Dear colleague,

The first calculation in this letter is \textbf{wrong}: it carries the chirp parameter that a Mach--Zehnder modulator has at quadrature over a whole switching edge. The model on which it rests is sound and serves for the mended derivation as well.

\paragraph{Model and conventions.}
I model your dual-drive silicon modulator as two lossless arms between two couplers that split the power equally. The optical field is $\mathrm{Re}[E(t)\,e^{i\omega_0 t}]$, with carrier frequency $\omega_0$. For input power $P_0$ and arm phases $p_1$ and $p_2$, the output envelope is
\begin{equation}
E=\frac{\sqrt{P_0}}{2}\left(e^{ip_1}+e^{ip_2}\right)=\sqrt{P}\,e^{i\phi}.
\label{field}
\end{equation}
With a dot for the time derivative, the instantaneous frequency shift is $\delta\nu=\dot\phi/2\pi$. Where $P>0$ and $\dot P\neq0$, the chirp parameter is defined by
\begin{equation}
\alpha=2P\,\frac{\dot\phi}{\dot P},
\label{def}
\end{equation}
so a positive $\alpha$ means that the frequency is raised while the power rises.

The arms receive the push-pull voltages $+u$ and $-u$, and I assume that their phases follow linearly and without delay:
\begin{equation}
p_1=-\frac{\pi}{4}+g_1u,\qquad p_2=\frac{\pi}{4}-g_2u,\qquad g_2=(1-\epsilon)\,g_1 .
\label{arms}
\end{equation}
The mismatch $\epsilon$ of the arm efficiencies is 10 percent, and $g_1$ has the assumed value 0.5 rad/V; all numbers below belong to this model. With $x=(g_1+g_2)u$ the phase difference is $p_1-p_2=x-\pi/2$, and the power is
\begin{equation}
P=\frac{P_0}{2}\left[1+\cos(p_1-p_2)\right]=\frac{P_0}{2}\,(1+\sin x).
\label{power}
\end{equation}
Quadrature, where $P=P_0/2$, lies at $u=0$.

For the edge I take a linear ramp from $-u_0$ to $+u_0$ in a time $T$ of 20 ps. Then $x$ runs from $-a$ to $a$, with $a=(g_1+g_2)u_0<\pi/2$ and $\dot x=2a/T$, and the extinction ratio is
\begin{equation}
R=\frac{P_{\mathrm{on}}}{P_{\mathrm{off}}}=\frac{1+\sin a}{1-\sin a}.
\label{ext}
\end{equation}
An extinction $10\log_{10}R$ of 20 dB requires $a=1.37$ rad and $u_0=1.44$ V. The full swing from darkness to $P_0$ is the limit $a\to\pi/2$.

\paragraph{The wrong attempt.}
To first order in $u$, equations (\ref{field}) and (\ref{arms}) give
\begin{equation}
E\simeq\sqrt{\frac{P_0}{2}}\left[1+\frac{g_1+g_2}{2}\,u+i\,\frac{g_1-g_2}{2}\,u\right].
\label{linear}
\end{equation}
Thus $\ln P$ changes by $(g_1+g_2)u$ and $\phi$ by $(g_1-g_2)u/2$. By the definition (\ref{def}), the chirp parameter at quadrature is
\begin{equation}
r=\frac{g_1-g_2}{g_1+g_2}=\frac{\epsilon}{2-\epsilon}=0.0526.
\label{quadrature}
\end{equation}
Taking this for the chirp parameter of the device, I insert it in (\ref{def}) for the entire edge, with a subscript w on the wrong quantities:
\begin{equation}
\dot\phi_{\mathrm w}=\frac{r}{2}\,\frac{d\ln P}{dt}\qquad\mbox{(wrong)}.
\label{slip}
\end{equation}
Integration from the off level to the on level gives the phase excursion
\begin{equation}
\Delta\phi_{\mathrm w}=\frac{r}{2}\ln R\qquad\mbox{(wrong)},
\label{wrongphase}
\end{equation}
which is 121.2 mrad. Inserting (\ref{power}) in (\ref{slip}) gives the frequency shift
\begin{equation}
\delta\nu_{\mathrm w}=\frac{ra}{2\pi T}\,\frac{\cos x}{1+\sin x}\qquad\mbox{(wrong)},
\label{wrongfreq}
\end{equation}
which starts at 5.74 GHz and falls to 57.4 MHz at the end of the ramp.

\paragraph{The symptom.}
Let the swing become full. The voltage amplitude tends to the finite value $\pi/[2(g_1+g_2)]$, here 1.65 V, so both arm phases move by finite amounts. Yet $R$ grows without bound, and the excursion (\ref{wrongphase}) grows with it.

The field (\ref{field}) cannot behave like this. Two phasors of equal length, less than $\pi$ apart, add up along their bisector, and across the edge the bisector turns by $(g_1-g_2)u_0$. Since $u_0<\pi/[2(g_1+g_2)]$, the excursion obeys
\begin{equation}
\Delta\phi<\frac{\pi r}{2},
\label{ceiling}
\end{equation}
a ceiling of 82.7 mrad. The answer (\ref{wrongphase}) breaks this ceiling as soon as $R>e^{\pi}$, that is, above 13.6 dB. Our value of 121.2 mrad is therefore impossible.

\paragraph{The faulty line.}
The fault is in equation (\ref{slip}). The definition (\ref{def}) does give $\dot\phi=(\alpha/2)\,d\ln P/dt$, but with the value of $\alpha$ at that instant. The number $r$ came from the expansion (\ref{linear}) about $u=0$ and is the value at that one point. During the edge the drive itself moves the instantaneous bias from $x=-a$ to $x=a$, and nothing in (\ref{linear}) shows that $\alpha$ stays constant on the way.

\paragraph{The mended derivation.}
For arbitrary arm phases, the mean phase can be factored out of (\ref{field}):
\begin{equation}
E=\sqrt{P_0}\,\cos\frac{p_1-p_2}{2}\;e^{i(p_1+p_2)/2}.
\end{equation}
Between zeros of the cosine, $\phi$ equals $(p_1+p_2)/2$ up to a constant multiple of $\pi$. Hence
\begin{equation}
\dot\phi=\frac{\dot p_1+\dot p_2}{2},\qquad
\dot P=-P_0\cos\frac{p_1-p_2}{2}\,\sin\frac{p_1-p_2}{2}\,(\dot p_1-\dot p_2).
\label{rates}
\end{equation}
With $P=P_0\cos^2[(p_1-p_2)/2]$, the definition (\ref{def}) becomes
\begin{equation}
\alpha=-\cot\left(\frac{p_1-p_2}{2}\right)\frac{\dot p_1+\dot p_2}{\dot p_1-\dot p_2}.
\label{result}
\end{equation}
The first factor depends on the instantaneous bias, and the second on how the drive is shared between the arms. At quadrature, $p_1-p_2=\pm\pi/2$, the cotangent is $\pm1$ and $|\alpha|=|(\dot p_1+\dot p_2)/(\dot p_1-\dot p_2)|$. This is 0 for ideal push-pull drive, $\dot p_2=-\dot p_1$, and 1 for single-arm drive, $\dot p_2=0$.

For the arms (\ref{arms}) the second factor equals $r$ at all times, and $p_1-p_2=x-\pi/2$ turns (\ref{result}) into
\begin{equation}
\alpha=r\,\frac{1+\sin x}{\cos x}=r\sqrt{\frac{P}{P_0-P}}.
\label{local}
\end{equation}
This returns $r$ at $x=0$, but it runs from $\alpha_{\mathrm{off}}=r/\sqrt R$ to $\alpha_{\mathrm{on}}=r\sqrt R$ along the edge. Towards darkness $\alpha$ vanishes as $\sqrt P$, which removes the logarithmic divergence of (\ref{wrongphase}). Towards full transmission $\alpha$ grows without bound, because $dP/dx$ tends to zero while $d\phi/dx=r/2$ stays fixed.

Integrating $d\phi=\alpha\,dP/(2P)$ with (\ref{local}) gives
\begin{equation}
\phi=r\arcsin\sqrt{P/P_0}+\mathrm{const}=\frac{r x}{2}+\mathrm{const}.
\label{phase}
\end{equation}
The correct excursion and frequency shift are therefore
\begin{equation}
\Delta\phi=ra,\qquad \delta\nu=\frac{ra}{2\pi T}.
\label{right}
\end{equation}
The excursion, 72.2 mrad, respects the ceiling (\ref{ceiling}). The frequency shift is constant during the ramp, at 574 MHz.

Integrating the local chirp parameter (\ref{local}) in place of the constant $r$ keeps the excursion below the ceiling at every swing, as the plot of both excursions against the extinction shows for the mismatch of 10 percent. The two agree for small swings, but the correct $\Delta\phi$ levels off towards 82.7 mrad, while $\Delta\phi_{\mathrm w}$ rises along a straight line and crosses that ceiling at 13.6 dB.

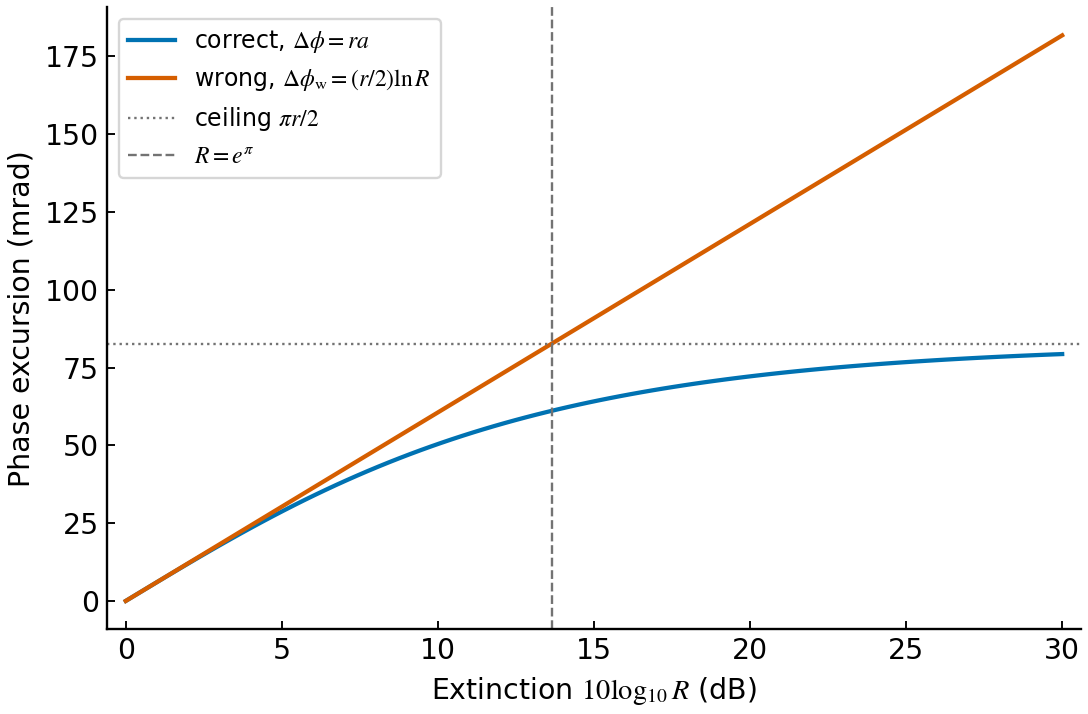

\paragraph{The size of the error.}
From (\ref{ext}), (\ref{wrongphase}) and (\ref{right}),
\begin{equation}
\frac{\Delta\phi_{\mathrm w}}{\Delta\phi}=\frac{\ln R}{2a}=\frac{1}{a}\int_0^a\frac{dx}{\cos x}=1+\frac{a^2}{6}+O(a^4).
\label{ratio}
\end{equation}
The integrand rises from 1, so the ratio exceeds 1 and grows with the swing. The factor $r$ has cancelled: at the same extinction, a smaller nonzero mismatch reduces both excursions and leaves the relative error unchanged. At 20 dB the wrong excursion is too large by 68 percent. For the same mismatch, other swings give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
Extinction (dB) & $\alpha_{\mathrm{off}}$ & $\alpha_{\mathrm{on}}$ & $\Delta\phi$ (mrad) & $\Delta\phi_{\mathrm w}$ (mrad) & Ratio\\
\hline
3 & 0.0373 & 0.074 & 17.8 & 18.2 & 1.02\\
10 & 0.0166 & 0.166 & 50.4 & 60.6 & 1.20\\
20 & 0.0053 & 0.526 & 72.2 & 121.2 & 1.68\\
30 & 0.0017 & 1.664 & 79.3 & 181.8 & 2.29\\
\hline
\end{tabular}
\end{center}

The error in frequency changes sign along the edge. By (\ref{wrongfreq}) and (\ref{right}), $\delta\nu_{\mathrm w}/\delta\nu=\cos x/(1+\sin x)$. At 20 dB the wrong shift is thus too large by the factor $\sqrt R=10$ at the off level, correct at quadrature, and too small by the same factor at the on level.

To weight each instant by the light it carries, I average with the power over the ramp. Equation (\ref{power}) gives $\int P\,dt=P_0T/2$ and $P_{\mathrm{on}}-P_{\mathrm{off}}=P_0\sin a$, while (\ref{slip}) gives $P\,\delta\nu_{\mathrm w}=r\dot P/4\pi$. Therefore
\begin{equation}
\frac{\int P\,\delta\nu_{\mathrm w}\,dt}{\int P\,dt}=\frac{r\sin a}{2\pi T}=\frac{\sin a}{a}\,\delta\nu .
\end{equation}
At 20 dB this is 411 MHz in place of 574 MHz, too small by 29 percent. The same slip thus overstates the phase excursion and understates the power-weighted frequency shift, so no other constant put in place of $r$ in (\ref{slip}) can repair both. For lossless arms with equal splitting and the linear, instantaneous phase response (\ref{arms}), the phase on the branch $|x|<\pi/2$ follows from the power trace by inserting the quadrature value $r$ in (\ref{phase}).